\section*{Closed hold noise margin of a subthreshold latch}

\textbf{Statement.} Let two equal, balanced inverters form a latch whose access transistors carry no current. Let all transistors work in subthreshold with slope factor $n$ and without drain-induced barrier lowering. Write $V_{DD}$ for the supply, $v_T=k_BT/q$ for the thermal voltage and
\begin{equation}
B(n)=\frac n2\ln\!\left(1+\frac2n\right)+\ln\!\left(1+\frac n2\right).
\label{B}
\end{equation}
Then, for $V_{DD}\gg v_T$, the hold static noise margin is
\begin{equation}
\mathrm{SNM}=\frac{V_{DD}}2-v_T\,B(n)+O\!\left(v_T\,e^{-V_{DD}/v_T}\right).
\label{main}
\end{equation}
The order symbol refers to fixed $n$. The remainder is positive whenever the latch is bistable.

\textbf{Conventions.} Voltages are measured from ground. The n-transistor has its source at ground, the p-transistor at $V_{DD}$. For an inverter with input $u$ and output $v$, the branch currents are
\begin{align}
I_N&=I_0\,e^{u/(nv_T)}\left(1-e^{-v/v_T}\right),\label{IN}\\
I_P&=I_0\,e^{(V_{DD}-u)/(nv_T)}\left(1-e^{-(V_{DD}-v)/v_T}\right).\label{IP}
\end{align}
Balance means that $I_0$ and $n$ are the same in both branches. The threshold voltages are contained in $I_0$. The noise is static: two equal voltage sources $s$ stand in series with the two inverter inputs, with the polarities that oppose the stored state. The margin is the value of $s$ at which the stored equilibrium, followed continuously from $s=0$, ceases to exist. The abbreviations $L=V_{DD}/v_T$ and $E=e^{L}$ are used throughout.

\subsection*{Problem 1. The transfer curve}

Find the static relation between $u$ and $v$ for one unloaded inverter. Show that it defines a decreasing function $v=f(u)$ for every real $u$, and find its symmetry.

\paragraph{Solution.} The transfer curve is
\begin{equation}
u=\frac{V_{DD}}2+\frac{nv_T}2\ln\frac{1-e^{-(V_{DD}-v)/v_T}}{1-e^{-v/v_T}},\qquad 0<v<V_{DD},
\label{vtc}
\end{equation}
and its symmetry is
\begin{equation}
f(V_{DD}-u)=V_{DD}-f(u).
\label{sym}
\end{equation}

\emph{Proof.} The next inverter draws no static gate current, so $I_N=I_P$. Dividing Eq.~(\ref{IN}) by Eq.~(\ref{IP}) removes $I_0$ and gives
\begin{equation}
e^{(2u-V_{DD})/(nv_T)}=\frac{1-e^{-(V_{DD}-v)/v_T}}{1-e^{-v/v_T}} .
\end{equation}
The left side is positive. The right side is positive for $0<v<V_{DD}$ and is negative for $v$ outside the rails, so the output lies between the rails. The logarithm gives Eq.~(\ref{vtc}).

Differentiation yields
\begin{equation}
\frac{du}{dv}=-\frac n2\left[\frac1{e^{(V_{DD}-v)/v_T}-1}+\frac1{e^{v/v_T}-1}\right]<0 .
\end{equation}
As $v$ rises from $0$ to $V_{DD}$, the input falls from $+\infty$ to $-\infty$. Each real $u$ therefore belongs to one output $v$, and $f$ is strictly decreasing. Replacing $(u,v)$ by $(V_{DD}-u,V_{DD}-v)$ interchanges the two currents and leaves their equality intact. This is Eq.~(\ref{sym}).

\subsection*{Problem 2. From two nodes to one variable}

The latch stores a low voltage $Q$ and a high voltage $P$. With the noise sources in place its equilibria obey
\begin{equation}
P=f(Q+s),\qquad Q=f(P-s).
\label{loop}
\end{equation}
A positive $s$ raises the low input and lowers the high input. Reduce these two equations to one.

\paragraph{Solution.} Every equilibrium satisfies $P+Q=V_{DD}$. With $w=Q/v_T=(V_{DD}-P)/v_T$, the equilibria are the solutions in $0<w<L$ of
\begin{equation}
\frac s{v_T}=S(w)=\frac L2+\frac n2\ln\frac{1-e^{-w}}{1-e^{-(L-w)}}-w .
\label{S}
\end{equation}

\emph{Proof.} Define $g(u)=f(u)-u$. Since $f$ decreases, $g$ is strictly decreasing and takes each value at one argument. The first equation of (\ref{loop}) gives
\begin{equation}
g(Q+s)=P-Q-s .
\end{equation}
The second equation, combined with the symmetry (\ref{sym}), gives $f(V_{DD}-P+s)=V_{DD}-Q$. Hence
\begin{equation}
g(V_{DD}-P+s)=(V_{DD}-Q)-(V_{DD}-P+s)=P-Q-s .
\end{equation}
The two values of $g$ agree, so the arguments agree: $Q+s=V_{DD}-P+s$. This proves $P+Q=V_{DD}$.

The first inverter now has input $u=v_Tw+s$ and output $v=V_{DD}-v_Tw$. Inserting both in Eq.~(\ref{vtc}) and dividing by $v_T$ gives Eq.~(\ref{S}). Conversely, let $w$ solve Eq.~(\ref{S}), and set $Q=v_Tw$ and $P=V_{DD}-v_Tw$. The first equation of (\ref{loop}) then holds by construction. The second follows from
\begin{equation}
f(P-s)=f\bigl(V_{DD}-(Q+s)\bigr)=V_{DD}-P=Q .
\end{equation}

The reduction also has a geometric form. The point $(Q+s,P)$ lies on the curve $v=f(u)$, and $(Q,P-s)$ lies on the mirrored curve $u=f(v)$. For $s>0$ they are opposite corners of a square of side $s$ with sides parallel to the axes. The noise voltage is thus the side of a square spanned between the two transfer curves of the latch.

\subsection*{Problem 3. Where the stored state disappears}

Find the stationary points of $S(w)$. Determine the supply above which the latch has two storage states, and express the margin without approximation within the stated current model.

\paragraph{Solution.} Two distinct stationary points exist if and only if
\begin{equation}
V_{DD}>2v_T\ln(1+n).
\label{vmin}
\end{equation}
Under this condition the stored state disappears at $w_-=\ln z_-$, where
\begin{equation}
z_-=\frac{E+n+1-\sqrt{(E-1)\left(E-(n+1)^2\right)}}{n+2},
\label{z}
\end{equation}
and the margin is
\begin{equation}
\mathrm{SNM}=\frac{V_{DD}}2+v_T\left[\frac n2\ln\frac{E(z_--1)}{z_-(E-z_-)}-\ln z_-\right].
\label{full}
\end{equation}

\emph{Proof.} The derivative of Eq.~(\ref{S}) is
\begin{equation}
S'(w)=\frac n2\left[\frac1{e^w-1}+\frac1{e^{L-w}-1}\right]-1 .
\label{dS}
\end{equation}
Set $z=e^w$, so that $1<z<E$. The condition $S'=0$ becomes
\begin{equation}
\frac1{z-1}+\frac z{E-z}=\frac2n ,
\end{equation}
and clearing the denominators gives
\begin{equation}
(n+2)z^2-2(E+n+1)z+(n+2)E=0 .
\label{quad}
\end{equation}
One quarter of its discriminant is
\begin{equation}
(E+n+1)^2-(n+2)^2E=(E-1)\left(E-(n+1)^2\right).
\end{equation}
Because $E>1$, there are two distinct real roots $z_-<z_+$ when $E>(n+1)^2$, which is Eq.~(\ref{vmin}). Their product is $E$, so $z_-<\sqrt E<z_+$. At $z=1$ the left side of Eq.~(\ref{quad}) equals $n(E-1)>0$. Since $1<\sqrt E$ and the polynomial is negative at $\sqrt E$, the point $z=1$ lies below $z_-$. The product of the roots then gives $z_+<E$. Both roots are admissible.

The function $S$ tends to $-\infty$ for $w\to0$ and to $+\infty$ for $w\to L$. It rises up to $w_-$, falls up to $w_+=L-w_-$ and rises again. Equation~(\ref{S}) shows the antisymmetry $S(L-w)=-S(w)$, hence $S(L/2)=0$ and $S(w_-)>0$.

At $s=0$ there are three equilibria: the stored state with $w<w_-$, the symmetric state $w=L/2$, and the opposite state with $w>w_+$. As $s$ grows, the stored state moves up the first rising branch and the symmetric state moves up the falling branch towards smaller $w$. They merge at $s=v_TS(w_-)$. For larger $s$ no solution with $w\le w_+$ remains. This value of $s$ is the margin, and inserting $e^{w_-}=z_-$ in Eq.~(\ref{S}) gives Eq.~(\ref{full}).

For $E\le(n+1)^2$, Eq.~(\ref{quad}) has no real root or one double root. Then $S$ is strictly increasing, each $s$ has one equilibrium, and nothing is stored.

The merging point has a circuit meaning. Since $u/v_T=S(w)+w$ and $v/v_T=L-w$, the condition $S'=0$ gives $dv/du=-1$. By the symmetry (\ref{sym}), both inverters have this slope there. Their loop gain equals 1.

\subsection*{Problem 4. The closed form and its remainder}

Derive Eq.~(\ref{main}), and enclose the difference between the full margin (\ref{full}) and the closed form
\begin{equation}
M_0=\frac{V_{DD}}2-v_TB(n).
\label{M0}
\end{equation}

\paragraph{Solution.} Under condition (\ref{vmin}),
\begin{equation}
0<\mathrm{SNM}-M_0<\frac{nv_T}2\ln\!\left(1+\frac{n+2}{E-1}\right),
\label{bound}
\end{equation}
and for fixed $n$ and $E\to\infty$,
\begin{equation}
\mathrm{SNM}-M_0\sim\frac{n(n+2)}4\,v_T\,e^{-V_{DD}/v_T}.
\label{lead}
\end{equation}

\emph{Proof.} Split $S=S_0+\delta$ with
\begin{equation}
S_0(w)=\frac L2+\frac n2\ln(1-e^{-w})-w,\qquad
\delta(w)=-\frac n2\ln\!\left(1-e^{w-L}\right)>0 .
\end{equation}
The derivative $S_0'(w)=n/[2(e^w-1)]-1$ decreases with $w$ and vanishes at
\begin{equation}
w_0=\ln\!\left(1+\frac n2\right).
\end{equation}
Thus $w_0$ is the maximum of $S_0$. There $1-e^{-w_0}=n/(n+2)=1/(1+2/n)$, so
\begin{equation}
S_0(w_0)=\frac L2-\frac n2\ln\!\left(1+\frac2n\right)-\ln\!\left(1+\frac n2\right)=\frac{M_0}{v_T}.
\end{equation}

For the lower bound, condition (\ref{vmin}) gives $e^{L/2}>1+n>1+n/2$, hence $w_0<L/2$. On $0<w\le L/2$ the largest value of $S$ is $S(w_-)$. Therefore
\begin{equation}
S(w_-)\ge S(w_0)=S_0(w_0)+\delta(w_0)>S_0(w_0).
\label{low}
\end{equation}

For the upper bound, $S_0(w_-)\le S_0(w_0)$ gives
\begin{equation}
S(w_-)\le S_0(w_0)+\delta(w_-).
\label{up}
\end{equation}
The product $z_-z_+=E$ allows the smaller root to be written as
\begin{equation}
\frac{z_-}E=\frac{n+2}{E+n+1+\sqrt{(E-1)(E-(n+1)^2)}}<\frac{n+2}{E+n+1}.
\label{stable}
\end{equation}
It follows that $1-z_-/E>(E-1)/(E+n+1)$, and thus
\begin{equation}
\delta(w_-)<\frac n2\ln\frac{E+n+1}{E-1}=\frac n2\ln\!\left(1+\frac{n+2}{E-1}\right).
\end{equation}
Multiplication by $v_T$ proves Eq.~(\ref{bound}).

For $E\to\infty$, Eq.~(\ref{stable}) gives $z_-\to1+n/2=e^{w_0}$. Both $E\,\delta(w_0)$ and $E\,\delta(w_-)$ then tend to $(n/2)(1+n/2)=n(n+2)/4$. Equations~(\ref{low}) and (\ref{up}) enclose the remainder between these two quantities, which proves Eq.~(\ref{lead}) and with it Eq.~(\ref{main}).

\subsection*{Problem 5. Slopes and the supply for a required margin}

Find how $M_0$ changes with supply, temperature and slope factor, each varied alone. Then find a supply that secures a required margin $M\ge0$.

\paragraph{Solution.} The slopes are
\begin{equation}
\frac{\partial M_0}{\partial V_{DD}}=\frac12,\qquad
\frac{\partial M_0}{\partial T}=-\frac{k_B}qB(n),\qquad
\frac{\partial M_0}{\partial n}=-\frac{v_T}2\ln\!\left(1+\frac2n\right),
\label{slopes}
\end{equation}
and the supply
\begin{equation}
V_M=2\left[M+v_TB(n)\right]
\label{VM}
\end{equation}
gives a full margin larger than $M$.

\emph{Proof.} The first two slopes follow from Eq.~(\ref{M0}) and $v_T=k_BT/q$. For the third, differentiate Eq.~(\ref{B}) term by term:
\begin{equation}
B'(n)=\frac12\ln\!\left(1+\frac2n\right)-\frac1{n+2}+\frac1{n+2}=\frac12\ln\!\left(1+\frac2n\right).
\end{equation}
The two fractions cancel because $w_0$ is a stationary point: its shift with $n$ does not change the maximum to first order. Since $B$ and $B'$ are positive, $M_0$ falls with rising temperature and with rising slope factor.

Equation~(\ref{VM}) is the condition $M_0=M$ solved for the supply. By Eq.~(\ref{bound}) the full margin exceeds $M_0$, provided that the latch is bistable. To verify this, consider the limiting supply with $L/2=\ln(1+n)$. There $S$ is strictly increasing, $S(L/2)=0$ and $w_0<L/2$. Hence
\begin{equation}
\ln(1+n)-B(n)=S_0(w_0)<S(w_0)<0 ,
\end{equation}
which means $B(n)>\ln(1+n)$. Every $M\ge0$ therefore gives $V_M\ge2v_TB(n)>2v_T\ln(1+n)$, and condition (\ref{vmin}) is met.

\subsection*{Problem 6. A FinFET cell in hold}

A FinFET cell in hold is modelled as a balanced latch with the currents (\ref{IN}) and (\ref{IP}). The supply is 0.20 V, the temperature 358 K and the slope factor $n=$ 1.05. Find the margin, enclose its remainder and compare it with lower supplies. Then find the supply that secures a margin of 80 mV.

\paragraph{Solution.} The closed form gives a hold margin of 69.71 mV. This is a fraction 0.349 of the supply.

\emph{Step 1: thermal voltage and bistability.} The thermal voltage is 30.85 mV, so $L=$ 6.483. Condition (\ref{vmin}) requires a supply above 44.3 mV. The given supply meets it.

\emph{Step 2: closed form.} The two terms of $B(n)$ are
\begin{center}
\begin{tabular}{ll}
$(n/2)\ln(1+2/n)$ & 0.5598\\
$\ln(1+n/2)$ & 0.4220\\
$B(n)$ & 0.9818
\end{tabular}
\end{center}
The deduction $v_TB(n)$ is 30.29 mV. Subtracting it from half the supply, 100.0 mV, leaves the stated margin.

\emph{Step 3: full margin.} Equation~(\ref{z}) gives $z_-=$ 1.526, and Eq.~(\ref{full}) gives 69.75 mV. The remainder is 0.0378 mV, below the bound of 0.0755 mV from Eq.~(\ref{bound}). When the stored state disappears, the low node stands at $Q=v_T\ln z_-=$ 13.0 mV and the high node at $P=V_{DD}-Q=$ 187 mV.

\emph{Step 4: lower supplies.} With temperature and slope factor unchanged, the same formulas give the following values. The last column is $M_0$ plus the bound of Eq.~(\ref{bound}).
\begin{center}
\begin{tabular}{cccc}
$V_{DD}$ (V) & $M_0$ (mV) & full margin (mV) & upper bound (mV)\\
\hline
0.10 & 19.71 & 20.71 & 21.61\\
0.15 & 44.71 & 44.90 & 45.09\\
0.20 & 69.71 & 69.75 & 69.79
\end{tabular}
\end{center}
The interval between the second and the last column narrows down the table, because $E$ grows with the supply.

How closely does the closed form follow the full margin as the supply falls towards the bistability limit of 44.3 mV? The figure shows both, together with the upper bound from Eq.~(\ref{bound}), against the supply at 358 K and $n=$ 1.05. The three curves draw together at higher supply, whereas near the limit $M_0$ falls clearly below the full margin and already reaches zero at 60.6 mV, where the latch still has a positive margin.

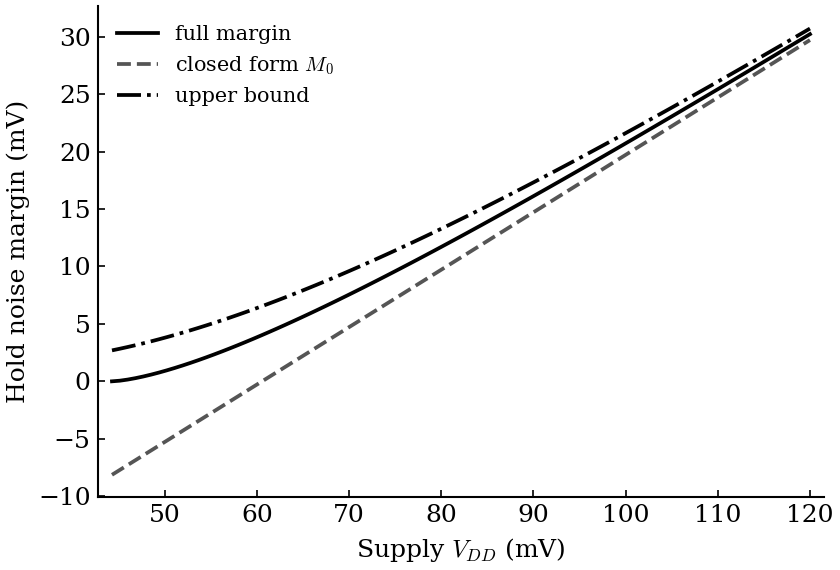

\emph{Step 5: slopes.} At the given point, Eq.~(\ref{slopes}) gives a loss of 0.0846 mV per kelvin of heating at fixed $n$. The derivative with respect to the slope factor is $-$16.4 mV per unit of $n$. A supply drop of 1 mV costs half a millivolt of margin.

\emph{Step 6: required supply.} For a required margin of 80 mV, Eq.~(\ref{VM}) gives a supply of 220.6 mV. The full margin at this supply is 80.02 mV, which exceeds the requirement as proved in Problem 5.